\section*{Control and antithetic variates in one anharmonic bond}

The average of $n$ independent samples of a quantity with variance $\sigma^2$ has variance $\sigma^2/n$. The error at fixed $n$ therefore falls if the quantity is replaced by another with the same mean and a smaller variance. Two such replacements are derived below, first in general and then for a single anharmonic bond. Answer each prediction before reading on.

Angle brackets denote the mean over the sampled distribution. The quantity of interest is $f$, an auxiliary quantity is $g$, and their variances $\sigma_f^2$ and $\sigma_g^2$ are finite and nonzero. Cost is counted in evaluations of $f$, with $g$ counted as free. The \emph{gain} $G$ of an estimator is $\sigma_f^2/N$, the variance of the plain average of $N$ evaluations, divided by the variance of that estimator at the same cost.

\subsection*{1. The general statements}

Suppose that $\langle g\rangle$ is known. For a constant $c$, fixed before sampling, define
\begin{equation}
f_c=f-c\,(g-\langle g\rangle).
\label{eq:fc}
\end{equation}
The subtracted term has zero mean, so $\langle f_c\rangle=\langle f\rangle$ for every $c$. The quantity $g$ is called a control variate.

\paragraph{Predict.} Does a control have to be positively correlated with $f$ to be of use? Expand the variance of $f_c$ and decide.

\medskip
The variance is $\sigma_f^2-2c\,\mathrm{Cov}(f,g)+c^2\sigma_g^2$. Completing the square gives
\begin{equation}
\mathrm{Var}(f_c)=\sigma_f^2(1-\rho^2)+\sigma_g^2(c-c^*)^2,
\qquad
c^*=\frac{\mathrm{Cov}(f,g)}{\sigma_g^2},
\label{eq:control}
\end{equation}
where $\rho=\mathrm{Cov}(f,g)/(\sigma_f\sigma_g)$. The least variance is $\sigma_f^2(1-\rho^2)$, reached at $c=c^*$, and the gain there is $1/(1-\rho^2)$. Either sign of the correlation serves, because $c^*$ takes that sign.

For the second method, write the sample as a function of a number $u$ that is uniform on $(0,1)$. Since $1-u$ is uniform too, $f(u)$ and $f(1-u)$ have the same mean and variance. Call their correlation coefficient $\rho_a$. The antithetic pair mean is unbiased, and its variance is one quarter of $2\sigma_f^2+2\rho_a\sigma_f^2$:
\begin{equation}
f_A=\frac{f(u)+f(1-u)}{2},
\qquad
\mathrm{Var}(f_A)=\frac{\sigma_f^2(1+\rho_a)}{2}.
\label{eq:anti}
\end{equation}

\paragraph{Predict.} This variance cannot exceed $\sigma_f^2$. Can pairing nevertheless be a loss?

\medskip
It can, because a pair costs two evaluations. An even budget $N$ buys $N/2$ independent pairs, whose average has variance $\sigma_f^2(1+\rho_a)/N$. The gain is $1/(1+\rho_a)$, which exceeds one when $\rho_a<0$ and is below one when $\rho_a>0$.

Monotonicity of $f$ rules out a loss. Put $h(u)=f(1-u)$ and let $v$ be a second uniform number, independent of $u$. If $f$ is monotone, $f$ and $h$ run in opposite directions, so the product of their differences between $u$ and $v$ is nowhere positive. Multiplying out and averaging gives
\begin{equation}
2\,\mathrm{Cov}(f,h)=\bigl\langle\,[f(u)-f(v)]\,[h(u)-h(v)]\,\bigr\rangle\le 0 .
\label{eq:cheb}
\end{equation}
This is the Chebyshev integral inequality, and it states that $\rho_a\le0$ for monotone $f$.

\subsection*{2. A model with one coordinate}

Model two neighbouring atoms of fcc aluminium as classical Einstein oscillators of mass $m=26.98$ amu, moving along the line that joins them. Choose their squared frequency as the mean square of a Debye spectrum. With the normalised density $3\omega^2/\omega_D^3$ on $(0,\omega_D)$ this is $\omega_E^2=\frac35\omega_D^2$, where $\omega_D=k_B\Theta_D/\hbar$. The Debye temperature is $\Theta_D=428$ K (compiled value, Wikipedia).

For displacements $y_1$ and $y_2$, introduce the stretch $x=y_2-y_1$ and the centre $Y=(y_1+y_2)/2$. The harmonic energy $\frac12m\omega_E^2(y_1^2+y_2^2)$ becomes $\frac14m\omega_E^2x^2+m\omega_E^2Y^2$. We let the anharmonic terms depend on the stretch, so $Y$ separates and is dropped. One coordinate remains, with potential energy
\begin{equation}
U(x)=\frac12Kx^2+K_3x^3+K_4x^4,
\qquad K=\frac12m\omega_E^2 .
\end{equation}
Here $K=2.63$ eV/\AA$^2$, and we assume $K_3=-1$ eV/\AA$^3$ and $K_4=1$ eV/\AA$^4$. The results that rest on these two assumed parameters belong to the model and are not properties of aluminium.

Samples are drawn independently from the \emph{harmonic} Boltzmann distribution at $T=800$ K. This is a Gaussian of width $s=\sqrt{k_BT/K}=0.162$ \AA, so $z=x/s$ is a standard normal variable. In units of $k_BT=68.9$ meV, the full energy $f$ and the harmonic energy $g$ are
\begin{equation}
f=\frac12z^2+az^3+bz^4,\qquad g=\frac12z^2,
\end{equation}
with
\begin{equation}
a=\frac{K_3s^3}{k_BT}=-0.0614,\qquad b=\frac{K_4s^4}{k_BT}=0.00994.
\label{eq:ab}
\end{equation}

The odd moments of $z$ vanish, and $\langle z^2\rangle$, $\langle z^4\rangle$, $\langle z^6\rangle$, $\langle z^8\rangle$ are $1$, $3$, $15$, $105$. Hence $\langle g\rangle=\frac12$ is known, as a control requires, and $\langle f\rangle=\frac12+3b$. The target of the sampling is the mean anharmonic energy in the harmonic ensemble,
\begin{equation}
W=k_BT\left(\langle f\rangle-\frac12\right)=3b\,k_BT=2.06\ \mathrm{meV}.
\end{equation}
By Jensen's inequality, $W$ is an upper bound on the anharmonic free energy $-k_BT\ln\langle e^{-(f-g)}\rangle$.

\subsection*{3. Splitting the variance}

The Hermite polynomials for the standard normal weight are
\begin{equation}
\mathrm{He}_1=z,\quad \mathrm{He}_2=z^2-1,\quad \mathrm{He}_3=z^3-3z,\quad \mathrm{He}_4=z^4-6z^2+3 .
\end{equation}
The moments above show that they have zero mean, are mutually uncorrelated and have variances $\langle\mathrm{He}_n^2\rangle=n!$. The fluctuation of the control is one of them: $g-\frac12=\frac12\mathrm{He}_2$.

\paragraph{Predict.} Which of the two anharmonic terms, $az^3$ or $bz^4$, contains a part proportional to the fluctuation of the control?

\medskip
The quartic term does, since $z^4=\mathrm{He}_4+6\,\mathrm{He}_2+3$, whereas $z^3=\mathrm{He}_3+3\,\mathrm{He}_1$. Collecting terms,
\begin{equation}
f=\frac12+3b+3a\,\mathrm{He}_1+\frac{1+12b}{2}\,\mathrm{He}_2+a\,\mathrm{He}_3+b\,\mathrm{He}_4 .
\label{eq:expand}
\end{equation}
Variances of uncorrelated terms add. The two odd terms contribute $9a^2+6a^2$, and so
\begin{equation}
\sigma_f^2=V_2+V_o+V_4,\qquad
V_2=\frac{(1+12b)^2}{2},\quad V_o=15a^2,\quad V_4=24b^2 .
\label{eq:parts}
\end{equation}
The part along the control is $V_2=0.626$, the odd part is $V_o=0.0566$, and the remaining even part is $V_4=0.00237$. Their sum is $\sigma_f^2=0.685$.

\subsection*{4. The harmonic energy as control}

\paragraph{Predict.} The choice $c=1$ subtracts the harmonic energy and leaves the anharmonic terms to be sampled. Is the best coefficient smaller than one, equal to one, or larger?

\medskip
Inserting Eq.~(\ref{eq:expand}) into Eq.~(\ref{eq:fc}) changes the coefficient of $\mathrm{He}_2$ to $(1+12b-c)/2$ and leaves the others as they are. Therefore
\begin{equation}
\mathrm{Var}(f_c)=V_o+V_4+\frac12(1+12b-c)^2,
\label{eq:modelcontrol}
\end{equation}
and the best coefficient is $1+12b=1.12$. It is larger than one because, for $b>0$, the quartic term adds to the $\mathrm{He}_2$ component of the energy. The choice $c=1$ leaves an excess variance of $72b^2$.

Now compare with the general statement. The expansion gives $\sigma_g^2=\frac12$ and $\mathrm{Cov}(f,g)=(1+12b)/2$, so that
\begin{equation}
c^*=1+12b,\qquad \rho^2=\frac{V_2}{\sigma_f^2},\qquad \sigma_f^2(1-\rho^2)=V_o+V_4 .
\end{equation}
Equations~(\ref{eq:control}) and (\ref{eq:modelcontrol}) agree term by term. The squared correlation is the fraction of the variance that lies along the control. In the model $\rho=0.956$, and the gain is $11.6$.

\subsection*{5. The antithetic pair}

Generate the sample as $z=\Phi^{-1}(u)$, where $\Phi$ is the standard normal distribution function. This map is increasing, so a function monotone in $z$ is monotone in $u$. Because $\Phi(-z)=1-\Phi(z)$, the partner $1-u$ gives $-z$: each stretch is paired with an equal compression.

\paragraph{Predict.} Which parts of Eq.~(\ref{eq:parts}) survive the average over $z$ and $-z$? Is the gain above or below one?

\medskip
The odd polynomials cancel and the even ones are unchanged, so $\mathrm{Var}(f_A)=V_2+V_4$. In the covariance of $f(z)$ with $f(-z)$, the even parts enter with a plus sign and the odd part with a minus sign:
\begin{equation}
\rho_a=\frac{V_2+V_4-V_o}{V_2+V_4+V_o}.
\label{eq:rhoa}
\end{equation}
Then $\sigma_f^2(1+\rho_a)/2=V_2+V_4$, which confirms Eq.~(\ref{eq:anti}). With the model's numbers $\rho_a=0.835$ and the gain is $0.545$, a loss. Most of the variance is even, and the second evaluation repeats that part. There is no conflict with Eq.~(\ref{eq:cheb}): the energy has a minimum at $z=0$ and is not monotone.

The same model supplies a monotone quantity, the tension of the bond in units of $k_BT/s$:
\begin{equation}
p=\frac{df}{dz}=3a+(1+12b)\,\mathrm{He}_1+3a\,\mathrm{He}_2+4b\,\mathrm{He}_3 .
\end{equation}
Its slope $1+6az+12bz^2$ is nowhere negative when the discriminant $36a^2-48b$ is not positive, that is, when $3a^2\le4b$. The model has $3a^2/(4b)=0.285$ and meets this condition.

\paragraph{Predict.} Find the even and odd parts of the variance of $p$. Does the condition $3a^2\le4b$ fix the sign of its antithetic correlation?

\medskip
The even part is $18a^2$ and the odd part is $(1+12b)^2+96b^2$, so
\begin{equation}
\rho_a^{(p)}=\frac{18a^2-(1+12b)^2-96b^2}{18a^2+(1+12b)^2+96b^2}.
\end{equation}
The condition gives $18a^2\le24b$, so the numerator is at most $-1-240b^2$. The correlation is negative, in agreement with the Chebyshev inequality. In the model it is $-0.898$, and pairing estimates the mean tension with a gain of $9.79$.

\subsection*{6. Both methods together}

\paragraph{Predict.} For the energy, the separate gains are $11.6$ and $0.545$, with product $6.33$. Is this the gain when the controlled energy $f_{c^*}$ is averaged over pairs?

\medskip
It is not. The control removes $\mathrm{He}_2$ and the pairing removes $\mathrm{He}_1$ and $\mathrm{He}_3$, which leaves
\begin{equation}
\frac{f_{c^*}(z)+f_{c^*}(-z)}{2}=\frac12+3b+b\,\mathrm{He}_4
\end{equation}
with variance $V_4$. For general $c$ the pair variance is $V_4+\frac12(1+12b-c)^2$, so $c^*$ is still the best coefficient. At $c=1$ the pair variance is $96b^2$, four times the minimum.

To recover this from the general statements, apply Eq.~(\ref{eq:anti}) to $f_{c^*}$. Its variance is $V_o+V_4$ and its own antithetic correlation is
\begin{equation}
\rho_a'=\frac{V_4-V_o}{V_4+V_o}=-0.920.
\end{equation}
The combined gain contains $\rho_a'$ in place of $\rho_a$:
\begin{equation}
G=\frac{1}{(1-\rho^2)(1+\rho_a')}=\frac{\sigma_f^2}{2V_4}=145.
\label{eq:both}
\end{equation}
Removing the large even part has turned pairing from a loss into a gain. The controlled energy is not monotone, since its slope $-12bz+3az^2+4bz^3$ changes sign at $z=0$. Monotonicity is thus sufficient for $\rho_a\le0$ but not necessary.

The table compares the estimators at a budget of $N=1000$ evaluations. The standard error of $W$ is $k_BT\,\sigma_f/\sqrt{GN}$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Estimator & Variance per sample & Cost per sample & Gain & Error (meV)\\
\hline
Plain & $V_2+V_o+V_4$ & 1 & 1 & 1.80\\
Control, $c=1$ & $V_o+4V_4$ & 1 & 10.4 & 0.560\\
Control, $c=c^*$ & $V_o+V_4$ & 1 & 11.6 & 0.529\\
Pair & $V_2+V_4$ & 2 & 0.545 & 2.44\\
Pair, $c=1$ & $4V_4$ & 2 & 36.1 & 0.300\\
Pair, $c=c^*$ & $V_4$ & 2 & 145 & 0.150\\
\hline
\end{tabular}
\end{center}

From the first row to the last, the standard error falls from 88 to 7.3 per cent of $W$.

The coefficient $c$ is varied in the figure, which shows the gain of the controlled energy with and without pairing at $T=800$ K; the six rows of the table are the values at $c=0$, $c=1$ and $c=c^*$. Both curves peak at $c^*=1.12$, with gains of 11.6 for the control alone and 145 for the combination, whose peak is much narrower. Pairing helps only between the two crossings, $|c-c^*|<\sqrt{2(V_o-V_4)}=0.33$, where the even part of the remaining variance is smaller than the odd part.

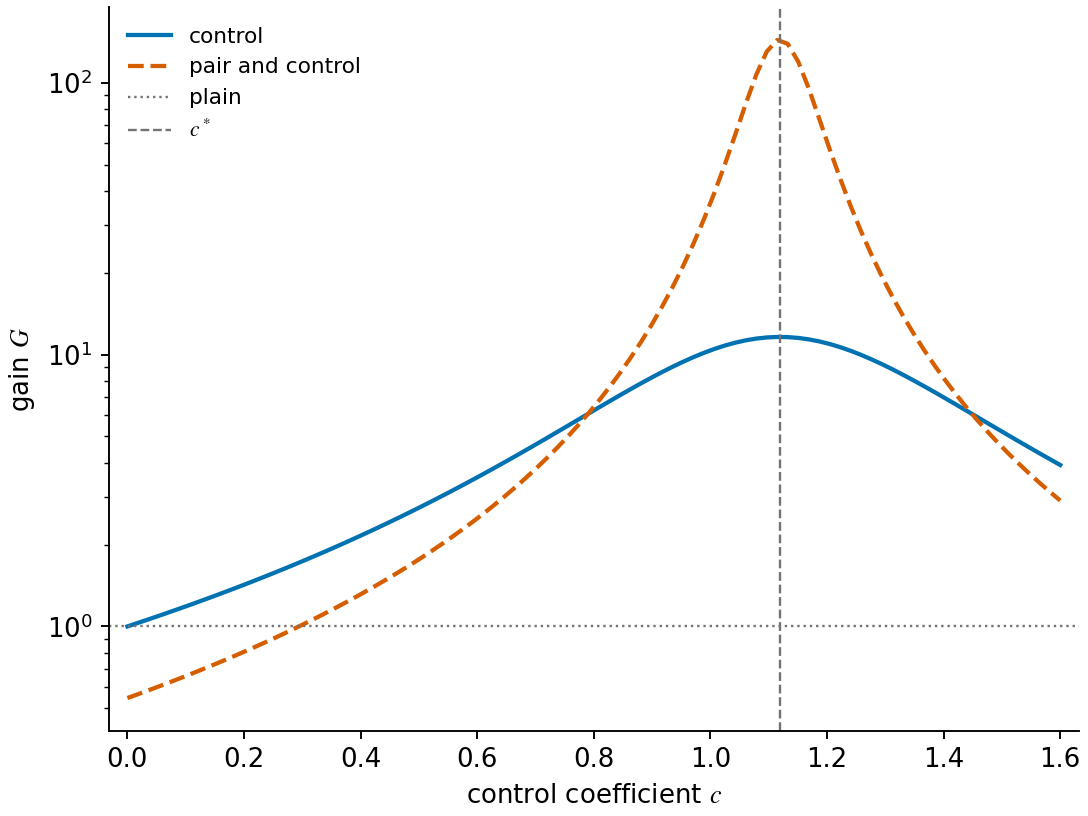

\paragraph{Predict.} How do the gains of the control alone and of the combination change as this classical model is cooled?

\medskip
Since $s\propto T^{1/2}$, Eq.~(\ref{eq:ab}) gives $a^2\propto T$ and $b\propto T$. As $T\to0$, $\sigma_f^2$ tends to $\frac12$, while $V_o\propto T$ and $V_4\propto T^2$. The gain of the control alone is asymptotic to $1/(30a^2)\propto T^{-1}$. The combined gain of Eq.~(\ref{eq:both}) is asymptotic to $1/(96b^2)\propto T^{-2}$.

\subsection*{7. The mean of the control}

Equation~(\ref{eq:fc}) is unbiased because $\langle g\rangle$ is the mean of $g$ in the distribution that is sampled.

\paragraph{Predict.} Set $a=0$ and take $b$ small and positive. Draw the samples from the full Boltzmann weight $e^{-f}$, but keep the harmonic value $\frac12$ for the mean of the control. Does $f-(g-\frac12)$ estimate the thermal mean of $f$?

\medskip
Expanding the extra weight $e^{-bz^4}$ and its normalisation to first order in $b$ gives
\begin{equation}
\langle g\rangle_{\mathrm{full}}=\frac12-b\,\mathrm{Cov}(g,z^4)+O(b^2)=\frac12-6b+O(b^2),
\end{equation}
where the covariance is taken in the harmonic ensemble and follows from the term $6\,\mathrm{He}_2$ in $z^4$. The quartic energy has the mean $3b+O(b^2)$. Hence
\begin{equation}
\langle f\rangle_{\mathrm{full}}=\frac12-3b+O(b^2),
\qquad
\left\langle f-\left(g-\frac12\right)\right\rangle_{\mathrm{full}}=\frac12+3b+O(b^2).
\end{equation}
The estimator has a bias of $6b$ at first order, which reverses the sign of the anharmonic shift of the thermal energy. This bias is independent of the number of samples, and it is removed by using $\langle g\rangle_{\mathrm{full}}$ in Eq.~(\ref{eq:fc}) when the full distribution is sampled.